Two parameters from three data: an oxygen atom moving along a platinum(111) electrode surface

THE MODEL AND THE DATA

An adsorbed O atom of mass m = 16 amu moves in the plane of the surface in the potential

V(x,y) = (W/2)[2 − cos(2πx/b) − cos(2πy/b)].

The model puts the M adsorption sites on a square lattice of spacing b, in place of the triangular lattice of sites on a (111) face. V is zero at a site. The path y = 0 to the next site crosses a saddle of height W at x = b/2. The unknowns are W and b.

The atoms do not interact, except that a site holds at most one of them. The data below were made for the exercise and rounded. They stand for the output of a force calculation (the wavenumber, from the curvature of V at a site) and of a sampling calculation (the entropies). The entropies are those of in-plane motion per mole of atoms, without the configurational entropy of distributing atoms over sites.

Harmonic wavenumber ν̃: 142 ± 1 cm⁻¹
Entropy S at 1000 K: 45.9 ± 0.1 J/(mol K)
Entropy S′ at 300 K: 23.9 ± 0.1 J/(mol K)

The ± values are independent standard errors. Mass and temperatures carry no error.

STEP 1. THE PARTITION FUNCTION

Near a site V ≈ π²W(x² + y²)/b². Setting this equal to ½m(2πν)²(x² + y²) gives

ν = √(W/2m)/b, with ν = cν̃.

Write w = W/kT, u = hν/kT and Λ = h/√(2πmkT). The classical integral over one cell factorises, and each factor gives a modified Bessel function I₀:

q_cl = (b²/Λ²) e^(−w) I₀²(w/2).

Pitzer–Gwinn scaling multiplies this by the ratio of quantum to classical harmonic partition functions, for two directions: u² e^(−u)/(1 − e^(−u))².

Pause and predict: what becomes of b when the two factors are multiplied?

It cancels from the prefactor, because (b²/Λ²)u² = πw. For M sites,

q_xy = M πw e^(−w) I₀²(w/2) e^(−u)/(1 − e^(−u))².

Energies are counted from the minimum of V, so the zero-point energy is included.

Two limits check the formula. For w → ∞ at fixed u, I₀²(w/2) → e^w/(πw), and q_xy → M q_HO² with q_HO = e^(−u/2)/(1 − e^(−u)). For kT far above both W and hν, q_xy → Mb²/Λ² = A/Λ², where A is the surface area.

STEP 2. THE ENTROPY SPLITS

With q = q_xy/M, the entropy per mole is S/R = ln q + T d(ln q)/dT. Carrying out the derivative gives S/R = s(u) + a(w), where

s(u) = 2[u/(e^u − 1) − ln(1 − e^(−u))],
a(w) = ln(πw) − 1 + 2 ln I₀(w/2) − w r, r = I₁(w/2)/I₀(w/2).

The first part is the entropy of two harmonic oscillators. The second is the correction for the shape of the potential.

Pause and predict: which datum fixes which part?

The wavenumber fixes s. At 1000 K, u = 0.204 and s = 5.18. The entropy then leaves a = S/R − s = 0.341.

STEP 3. HOW MANY BARRIERS FIT?

Pause and predict: does one value of a give one value of w?

Look at the ends first. For w → 0, a → −∞ through ln(πw). For large w, the asymptotic series of the Bessel functions give a ≈ 1/w, which approaches zero from above. So a rises and later falls. Its slope is

w da/dw = 1 − D, D = (w²/2)(1 − 2r/w − r²).

Differentiating D, with the derivative of r taken from the Bessel equations, gives

w dD/dw = D + w r (1 − D).

Wherever D = 1, the right side equals 1, so D can cross 1 only upwards and therefore only once. D starts at 0 for w → 0, and it must exceed 1 somewhere because a falls somewhere. Hence a has a single maximum, at w = 2.67, of height 0.459. Our a is positive and below that height, so exactly two barriers fit. Each gives a spacing through b = √(W/2m)/(cν̃):

Root 1: w = 1.64, W = 0.141 eV, b = 1.53 Å
Root 2: w = 4.60, W = 0.396 eV, b = 2.57 Å

The plot below shows a(w) and, as a horizontal line, the value a = 0.341 obtained from the entropy at 1000 K with ν̃ = 142 cm⁻¹. The line cuts the curve once on each side of the maximum, at the two roots.

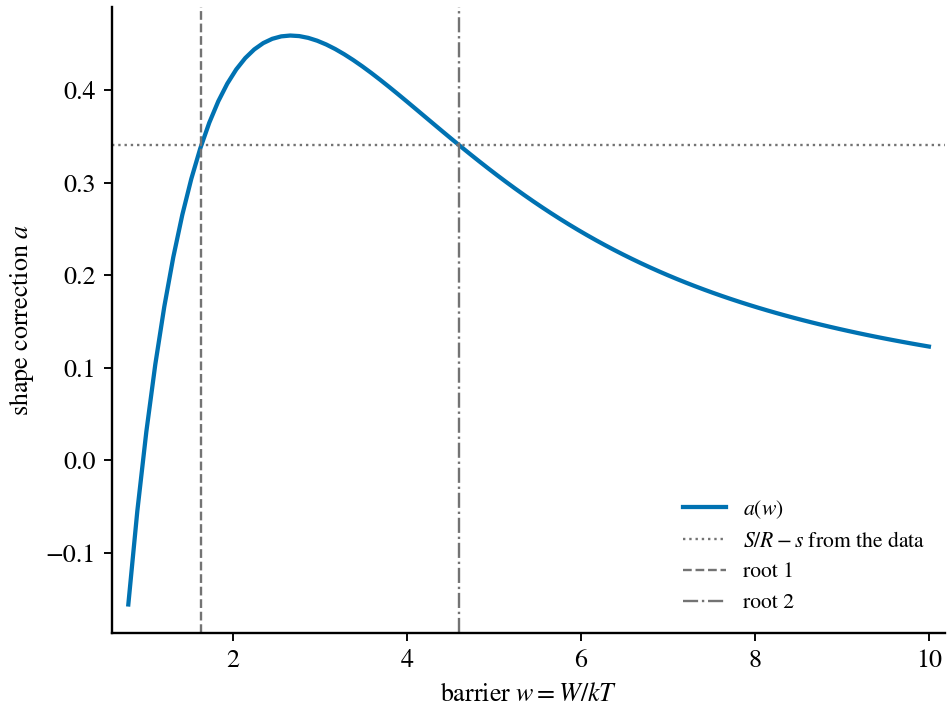

STEP 4. CARRY THE ERRORS THROUGH

Let E = u²e^u/(e^u − 1)². Then u ds/du = −2E, and small changes obey

δS/R = (1 − D) δW/W − 2E δν̃/ν̃.

Solving for the barrier gives

δW/W = −[δS/R + 2E δν̃/ν̃]/(D − 1).

Pause and predict: where is the inference worst?

At D = 1, where the two roots merge, the linear error factor 1/(D − 1) diverges. At root 2, D = 1.35, and the factor is 2.82.

For the spacing, δb/b = ½ δW/W − δν̃/ν̃, which becomes

δb/b = −δS/[2R(D − 1)] − [1 + E/(D − 1)] δν̃/ν̃.

At root 2 the two wavenumber terms have the same sign, so they reinforce each other. Since the errors of S and ν̃ are independent, their contributions add in squares.

STEP 5. LET THE COLDER DATUM CHOOSE

The entropy at 300 K has not been used yet. Keep W and ν̃ for each root, raise w and u by the factor T/T′ = 1000/300, and predict S′.

Pause and predict: do the data errors also blur this prediction?

They do. Primes mark quantities at 300 K. Put g = (1 − D′)/(1 − D). Inserting δW/W into the expression for δS′ gives

δS′/R = g δS/R + 2(gE − E′) δν̃/ν̃.

Adding the error of the datum S′ in squares gives the standard error of the difference between prediction and datum:

Root 1: predicted 25.66, datum 23.9, error of the difference 0.24 J/(mol K)
Root 2: predicted 23.94, datum 23.9, error of the difference 0.13 J/(mol K)

Root 1 misses by more than five standard errors and is rejected. Root 2 agrees within one standard error and is kept.

STEP 6. THE RESULT

For root 2, the entropy error contributes 3.4 % to the error of W and the wavenumber error 4.0 %. Combined in squares, they give

W = 0.396 ± 0.021 eV
b = 2.57 ± 0.08 Å

These are parameters of the square-lattice model with Pitzer–Gwinn scaling, inferred from the made-up data.

One last prediction: if S at 1000 K were known without error, would the error of b vanish?

It would not. The wavenumber term remains, and it alone gives ± 0.07 Å. A more precise wavenumber would reduce it.